# Cooling of a short signal line by its end vias

## Question

A straight model metal line of length $L$ and cross-section $A$ carries a steady, uniform current density $j$. A via at each end holds that end at the substrate temperature $T_s$. Find the peak temperature rise of the line and evaluate it for the data below.

**Premises.** The temperature is uniform over each cross-section. The metal's thermal conductivity $K$ and resistivity $\rho$ are constant. Heat passes through the dielectric straight to the substrate, and a piece of line of length $dx$ sees the thermal resistance $R_{\mathrm{th}}/dx$. Thus $R_{\mathrm{th}}$ is a thermal resistance times a length, with unit K m/W.

**Conventions.** The coordinate $x$ is measured from the midpoint of the line, and $\theta(x)=T(x)-T_s$.

**Data.**

| Quantity | Value | Status |
|---|---|---|
| length $L$ | 100 µm | given |
| width | 2 µm | given |
| thickness | 2 µm | given |
| current density $j$ | 2 × 10¹⁰ A/m² | given |
| thermal conductivity $K$ | 400 W/(m K) | assumed |
| resistivity $\rho$ | 2 × 10⁻⁸ Ω m | assumed |
| $R_{\mathrm{th}}$ | 1.5 K m/W | assumed |

The temperatures found below are those of the model line with these assumed parameters.

## Energy balance

In the steady state, a slice of length $dx$ gains $KA\,\theta''\,dx$ by conduction along the metal and $j^2\rho A\,dx$ by Joule heating. It loses $\theta\,dx/R_{\mathrm{th}}$ to the substrate. Hence

$$KA\,\theta''+j^2\rho A-\frac{\theta}{R_{\mathrm{th}}}=0 .$$

Multiplication by $R_{\mathrm{th}}$ gives

$$\lambda^2\theta''=\theta-\Delta T_{\mathrm{long}},\qquad \lambda=\sqrt{KAR_{\mathrm{th}}},\qquad \Delta T_{\mathrm{long}}=j^2\rho A R_{\mathrm{th}}. \tag{1}$$

A uniform profile, $\theta''=0$, has the rise $\Delta T_{\mathrm{long}}$. The data give $\lambda=$ 49.0 µm and $\Delta T_{\mathrm{long}}=$ 48 K.

## Wrong attempt

**This attempt contains an error, and its answer is wrong.**

The general solution of (1) is

$$\theta=\Delta T_{\mathrm{long}}+B\cosh\frac{x}{\lambda}+C\sinh\frac{x}{\lambda}. \tag{W1}$$

The two halves of the line are alike, so $\theta$ is even in $x$ and $C=0$. The line has length $L$ and its end is at substrate temperature, so

$$\theta(L)=0\quad\Rightarrow\quad B=-\frac{\Delta T_{\mathrm{long}}}{\cosh(L/\lambda)}. \tag{W2}$$

The peak lies at $x=0$:

$$\theta_{\mathrm{wrong}}(0)=\Delta T_{\mathrm{long}}\left[1-\frac{1}{\cosh(L/\lambda)}\right]. \tag{W3}$$

With the data, the attempt reports a peak rise of 35.7 K.

## The symptom

Remove the loss through the dielectric, so that all the heat must leave through the vias. The rise $\theta_0$ then obeys $K\theta_0''=-j^2\rho$ with $\theta_0(\pm L/2)=0$, which gives

$$\theta_0(x)=\frac{j^2\rho}{2K}\left(\frac{L^2}{4}-x^2\right),\qquad \theta_0(0)=\frac{j^2\rho L^2}{8K}. \tag{2}$$

This is an upper bound on the true peak, for two reasons:

1. The true $\theta$ is nowhere negative. At a negative interior minimum $\theta''\ge 0$ would hold, whereas (1) gives $\lambda^2\theta''=\theta-\Delta T_{\mathrm{long}}<0$ there.
2. The difference $\theta_0-\theta$ vanishes at both ends, and its second derivative is $-\theta/\lambda^2\le 0$. It is therefore concave and nowhere negative.

For the data, the bound is 25 K. The attempt's 35.7 K lies above it, so (W3) cannot be right.

## The faulty line

The faulty line is **(W2)**. With the origin at the midpoint, the vias sit at $x=\pm L/2$, not at $x=\pm L$. Condition (W2) describes a line of length $2L$. At the actual via positions the attempt's profile has the rise

$$\theta_{\mathrm{wrong}}(\pm L/2)=\Delta T_{\mathrm{long}}\left[1-\frac{\cosh(L/2\lambda)}{\cosh(L/\lambda)}\right],$$

which is 28.8 K for the data, where the premises demand zero.

## Mended derivation

Start again from (W1), which is correct, and impose both end conditions:

$$\Delta T_{\mathrm{long}}+B\cosh\frac{L}{2\lambda}\pm C\sinh\frac{L}{2\lambda}=0 .$$

Subtracting the two conditions gives $C=0$. Adding them gives $B=-\Delta T_{\mathrm{long}}/\cosh(L/2\lambda)$. Therefore

$$\theta(x)=\Delta T_{\mathrm{long}}\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right]. \tag{3}$$

Since $\cosh(x/\lambda)$ is smallest at $x=0$, the peak lies at the midpoint:

$$\boxed{\;\theta_{\max}=\Delta T_{\mathrm{long}}\left[1-\frac{1}{\cosh\!\big(L/(2\lambda)\big)}\right]\;} \tag{4}$$

For the data, $L/(2\lambda)=$ 1.02 and $\theta_{\max}=$ 17.4 K, which respects the bound.

**Short-line check.** For $L\ll\lambda$, the expansion $1-1/\cosh u\to u^2/2$ with $u=L/(2\lambda)$ gives

$$\theta_{\max}\to\Delta T_{\mathrm{long}}\frac{L^2}{8\lambda^2}=\frac{j^2\rho L^2}{8K},$$

in agreement with (2). Formula (W3) gives four times this value.

**Share of heat leaving through the vias.** From (3), the heat flow out of each end is

$$-KA\,\theta'(L/2)=\frac{KA\,\Delta T_{\mathrm{long}}}{\lambda}\tanh\frac{L}{2\lambda}.$$

The total Joule power is $j^2\rho AL=\Delta T_{\mathrm{long}}L/R_{\mathrm{th}}$. The two ends together therefore carry the fraction

$$f=\frac{2\lambda}{L}\tanh\frac{L}{2\lambda}, \tag{5}$$

which is 0.755 here. The remaining fraction $1-f$ crosses the dielectric. Integrating $\theta/R_{\mathrm{th}}$ over the line with (3) gives the same remainder, so the heat budget closes.

## Size of the error

Let $y=\cosh(L/2\lambda)$. Since $\cosh(L/\lambda)=2y^2-1$, the ratio of the wrong peak to the right one is

$$\frac{\theta_{\mathrm{wrong}}(0)}{\theta_{\max}}=\frac{2y(y+1)}{2y^2-1}=1+\frac{2y+1}{2y^2-1}. \tag{6}$$

Its derivative with respect to $y$ is $-(4y^2+4y+2)/(2y^2-1)^2<0$. The ratio thus falls from 4 in the limit of a short line towards 1 in the limit of a long one. For every finite length, the slip overstates the peak rise.

The wrong peak rise approaches $\Delta T_{\mathrm{long}}$ at shorter lengths than the right one does. The figure shows both peaks, from (W3) and (4), against the line length $L$, with $\lambda=$ 49.0 µm and $\Delta T_{\mathrm{long}}=$ 48 K held fixed. At the marked length of 100 µm the two curves are still far apart, while for the longest lines shown they nearly meet.

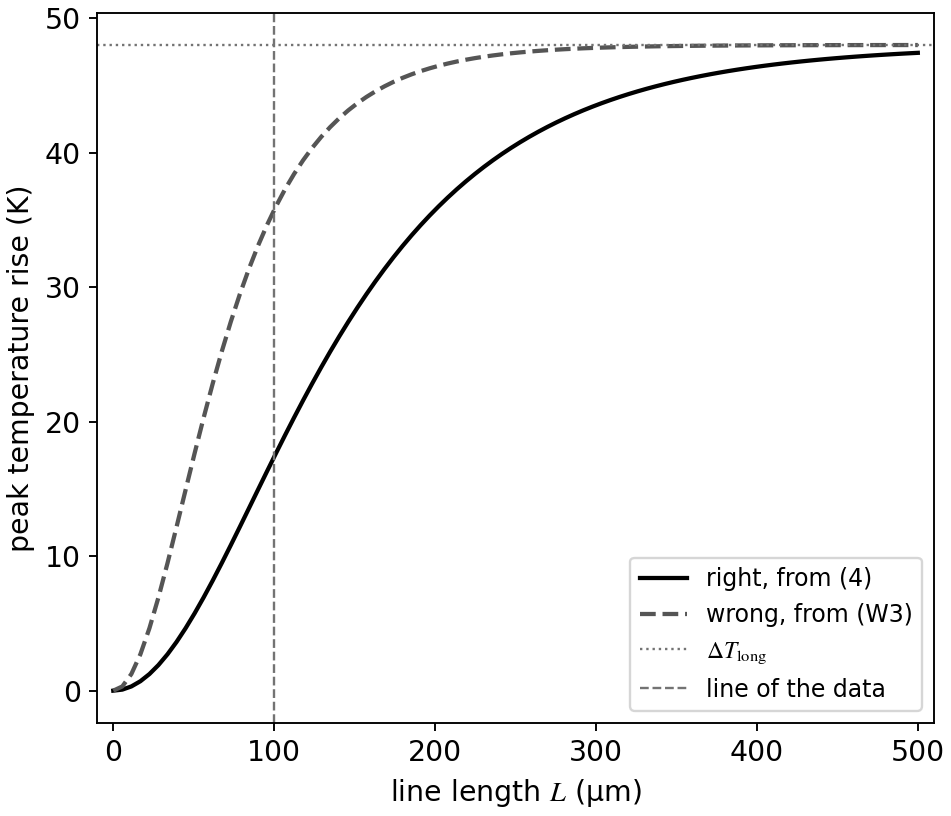

| Model line, $L=$ 100 µm | Peak rise |
|---|---|
| wrong, from (W3) | 35.7 K |
| right, from (4) | 17.4 K |
| excess | 18.4 K |
| ratio wrong/right | 2.06 |

The slip also affects a current limit set by a permitted peak rise. Under the premises, the peak rise is proportional to $j^2$, so the permitted $j$ varies as the inverse square root of the bracket in (4) or (W3). For this line, the wrong formula permits 0.697 times the current density that the right formula permits.